# Fringe phase shift from a buried boron delta layer in silicon

Dear colleague,

A boron delta layer contracts the silicon lattice over a few planes and pulls the whole cap towards the substrate. In a symmetric reflection this displacement changes the phase of the wave from the cap, and thickness fringes appear beside the substrate peak. The problem below turns a boron sheet density into a displacement, a phase and two fringe positions.

## The problem

A silicon (001) substrate carries a boron-doped layer of $N$ = 10 atomic planes and an undoped silicon cap of $M$ = 1000 planes. The boron sheet density is $n_s$ = 2 × 10¹⁴ cm⁻². The 004 reflection, whose planes lie parallel to the surface, is recorded at the wavelength $\lambda$ = 0.154 nm.

The model has these further data:

- The spacing of the 004 planes in the substrate and cap is assumed to be $d$ = 0.136 nm.
- Boron changes the relaxed lattice parameter by the fraction $f=-\kappa n_B$, where $n_B$ is the boron concentration. The coefficient is assumed to be $\kappa$ = 5 × 10⁻²⁴ cm³.
- The doped layer has the elastic constants of silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018).

The layer and the cap are coherent with the substrate in the plane of the surface. Every plane scatters with the same amplitude $F$. Scattering is single, and refraction is left out.

Find:

1. the perpendicular strain of the layer and the displacement of the cap;
2. the phase shift of the cap wave;
3. the angular positions, relative to the substrate peak, of the first fringe maximum on the high-angle side and the first fringe minimum on the low-angle side, after the substrate's own intensity profile is divided out;
4. the smallest non-zero sheet density at which the fringes vanish in this model.

## Solution

### 1. Strain and displacement

I measure the layer thickness with the substrate spacing, so that $t=Nd$ = 1.36 nm. The concentration refers to the same volume:

$$n_B=\frac{n_s}{t}.$$

This gives $n_B$ = 1.47 × 10²¹ cm⁻³ and $f$ = −0.00735.

The relaxed layer would differ from the substrate by the fraction $f$ in all three directions. Coherence cancels this difference in the plane, so to first order the in-plane elastic strain is $-f$. The surface is free, so the normal stress is zero:

$$C_{11}e_z+2C_{12}(-f)=0,\qquad e_z=\frac{2C_{12}}{C_{11}}f.$$

The perpendicular strain relative to the substrate is the sum of the relaxed change and the elastic strain:

$$\varepsilon=f+e_z=g f,\qquad g=1+\frac{2C_{12}}{C_{11}}.$$

With $g$ = 1.77, the strain is $\varepsilon$ = −0.0130.

Each of the $N$ planes adds $d\varepsilon$ to the position of everything above it. The cap is therefore displaced by

$$u=Nd\,\varepsilon=t\varepsilon=-g\kappa n_s.$$

The result is $u$ = −0.0177 nm. The negative sign means a displacement towards the substrate. The thickness $t$ has cancelled: in this linear model, the same sheet density spread over a different number of planes gives the same displacement.

### 2. The phase of the cap wave

Let $z$ point out of the crystal, with $z=0$ at the uppermost substrate plane. The scattering vector has length $q=4\pi\sin\theta/\lambda$ and is parallel to $z$. A plane at height $z$ contributes $Fe^{iqz}$. The opposite sign in the exponent would conjugate the sum over planes and leave its squared modulus unchanged.

The substrate peak lies at $q=2\pi/d$. I write

$$q=\frac{2\pi}{d}+s,\qquad \zeta=e^{iqd}=e^{isd}.$$

The substrate planes lie at $z=-jd$ with $j=0,1,2,\dots$ For $s\neq0$ near the peak, a small attenuation per plane makes the sum converge. Letting the attenuation go to zero after summation gives

$$A_{\rm sub}=F\sum_{j=0}^{\infty}\zeta^{-j}=\frac{F}{1-\zeta^{-1}}.$$

The cap planes lie at $z=(N+m)d+u$ with $m=1,\dots,M$. Their sum is

$$A_{\rm cap}=Fe^{iqu}\zeta^N\sum_{m=1}^{M}\zeta^m
=\frac{F}{1-\zeta^{-1}}\,e^{iqu}\zeta^N(\zeta^M-1).$$

Without strain the factor $e^{iqu}$ would be 1. The displacement thus shifts the phase of the cap wave relative to the substrate wave by $qu$. At the substrate peak this is

$$\boxed{\varphi=\frac{2\pi u}{d}=\frac{2\pi t\varepsilon}{d}}$$

The data give $\varphi$ = −0.819 rad, or −46.9 degrees.

### 3. From the phase to the fringes

The layer planes lie at $z=nd(1+\varepsilon)$ with $n=1,\dots,N$. Dividing the total amplitude by $A_{\rm sub}$ gives

$$B=1+(1-\zeta^{-1})\sum_{n=1}^{N}e^{iqnd(1+\varepsilon)}+e^{iqu}\zeta^N(\zeta^M-1).$$

The cap thickness is $D=Md$ = 136 nm, and the natural fringe variable is $x=sD$. Now let $M$ grow at fixed $x$, $N$ and $u$. Three things follow:

- The layer term is at most $|s|dN=|x|N/M$ in modulus, so it goes to zero.
- The factor $\zeta^N=e^{ixN/M}$ goes to 1.
- The phase $qu=\varphi+xu/D$ goes to $\varphi$.

What remains is a sum of three waves:

$$B=1-e^{i\varphi}+e^{i(\varphi+x)}.$$

The first comes from the end of the substrate, the second from the bottom of the cap and the third from its top. The normalised intensity $R=|B|^2$ is

$$R=3-2\cos\varphi-2\cos x+2\cos(x+\varphi).$$

The last term is the interference between the substrate and the top of the cap, and it carries the full phase shift $\varphi$. The term $-2\cos x$ is the interference between the two faces of the cap, which move together, so it carries no shift. The two have the same period, and a scan contains their sum:

$$R=1+4\sin^2\frac{\varphi}{2}-4\sin\frac{\varphi}{2}\,\sin\!\left(x+\frac{\varphi}{2}\right).$$

The visible fringe therefore has the phase offset $\varphi/2$, and its amplitude is set by $\sin(\varphi/2)$. If you read the offset of the visible fringe as $\varphi$ itself, you obtain half the displacement.

Here $\varphi$ is negative. With $\varphi=-|\varphi|$ the formula becomes

$$R=1+4\sin^2\frac{|\varphi|}{2}+4\sin\frac{|\varphi|}{2}\,\sin\!\left(x-\frac{|\varphi|}{2}\right).$$

For $0<|\varphi|<\pi$, the first maximum at positive $x$ and the first minimum at negative $x$ are at

$$x_+=\frac{\pi}{2}+\frac{|\varphi|}{2},\qquad x_-=-\frac{\pi}{2}+\frac{|\varphi|}{2}.$$

The intensities there are $R_\pm=\left(1\pm2\sin(|\varphi|/2)\right)^2$.

How do the fringes change when the layer holds more boron? The plot shows $R$ in the large-$M$ limit for the given sheet density, for half of it and for twice it, with $d$ = 0.136 nm and $\kappa$ = 5 × 10⁻²⁴ cm³ held fixed. As the sheet density rises through these values, the fringes grow stronger and shift towards larger $x$, while their period stays the same.

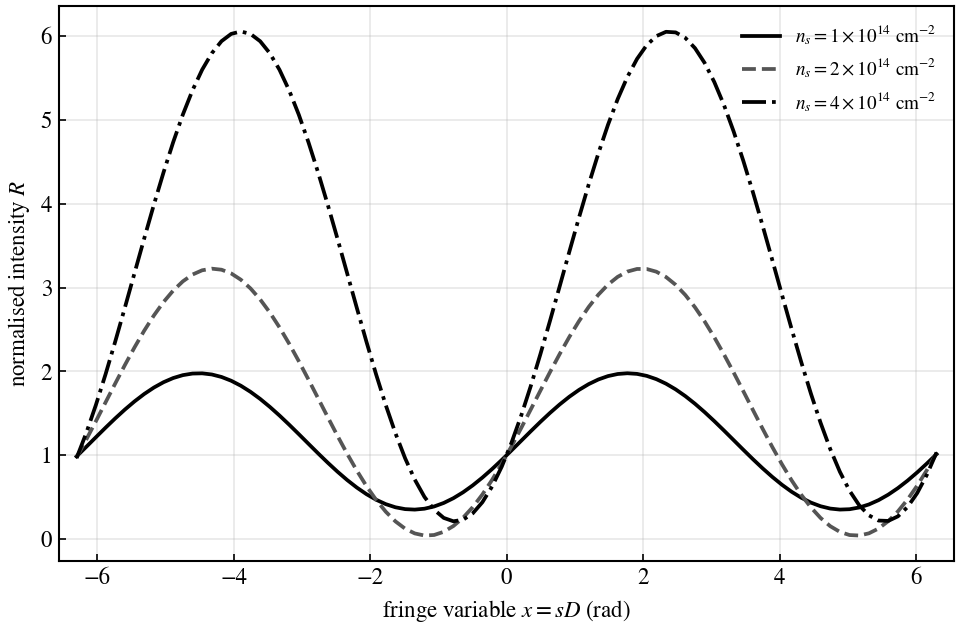

To convert to angle, use $s_\pm=x_\pm/D$. The peak angle follows from $\sin\theta_B=\lambda/(2d)$, which gives $\theta_B$ = 34.48 degrees. The definition of $q$ then gives

$$\Delta\theta_\pm=\arcsin\!\left(\sin\theta_B+\frac{\lambda s_\pm}{4\pi}\right)-\theta_B.$$

| Quantity | Maximum, high-angle side | Minimum, low-angle side |
|---|---|---|
| $x$ in rad | 1.98 | −1.16 |
| $s$ in nm⁻¹ | 0.0146 | −0.00854 |
| $\Delta\theta$ in mrad | 0.216 | −0.127 |
| $R$ | 3.23 | 0.0416 |

These are positions on the normalised curve. To obtain that curve from a scan, multiply the intensity by $4\sin^2(sd/2)$, which removes the substrate factor $1/|1-\zeta^{-1}|^2$. The constant $F^2$ changes the vertical scale and leaves the positions unchanged.

The limit of large $M$ can be tested on this very stack. With all 10 layer planes retained in $B$, the numerical extrema of $|B|^2$ lie at $x_+$ = 1.971 rad and $x_-$ = −1.155 rad. The short formulas give 1.980 rad and −1.161 rad.

The two positions also let you work backwards. Their sum is $x_++x_-=|\varphi|$ and their difference is $x_+-x_-=\pi$. Since $x=sD$, the cap thickness cancels from the ratio:

$$|\varphi|=\pi\,\frac{s_++s_-}{s_+-s_-},\qquad n_s=\frac{d\,|\varphi|}{2\pi g\kappa}.$$

Applied to the extrema of the full plane sum, this recipe returns $n_s$ = 2.00 × 10¹⁴ cm⁻², against the sheet density of 2 × 10¹⁴ cm⁻² that was put in.

### 4. Where the fringes vanish

The fringe amplitude is zero when $\sin(\varphi/2)=0$, which means

$$\varphi=2\pi m,\qquad t\varepsilon=md,\qquad m=0,\pm1,\pm2,\dots$$

Then $R=1$ for every $x$ in the large-$M$ limit. The cap has moved by a whole number of plane spacings, and its planes are again in register with the substrate planes.

For a contracting layer the first non-trivial case is $u=-d$. The relation $u=-g\kappa n_s$ turns it into

$$n_s^{(1)}=\frac{d}{g\kappa}.$$

The value is 1.53 × 10¹⁵ cm⁻², which is 7.67 times the given sheet density. In the same 10 planes it corresponds to a strain of −0.100, so this answer rests on extending the linear strain law to that value.

The intensity $R$ has period $2\pi$ in $\varphi$. Two sheet densities that differ by $n_s^{(1)}$ therefore give the same normalised fringes in this limit. The fringes of this reflection fix the displacement up to a multiple of $d$. A separate bound that confines the sheet density to an interval shorter than $n_s^{(1)}$ selects that multiple. For the recipe in part 3, that bound is $|\varphi|<\pi$, or $n_s<n_s^{(1)}/2$ = 7.67 × 10¹⁴ cm⁻², together with the knowledge that the layer contracts.

## Answers

1. The strain is −0.0130, and the cap moves by −0.0177 nm.
2. The phase of the cap wave shifts by −46.9 degrees, and the visible fringe has half this phase offset.
3. The first maximum lies at 0.216 mrad and the first minimum at −0.127 mrad from the substrate peak.
4. The fringes first vanish again at a sheet density of 1.53 × 10¹⁵ cm⁻².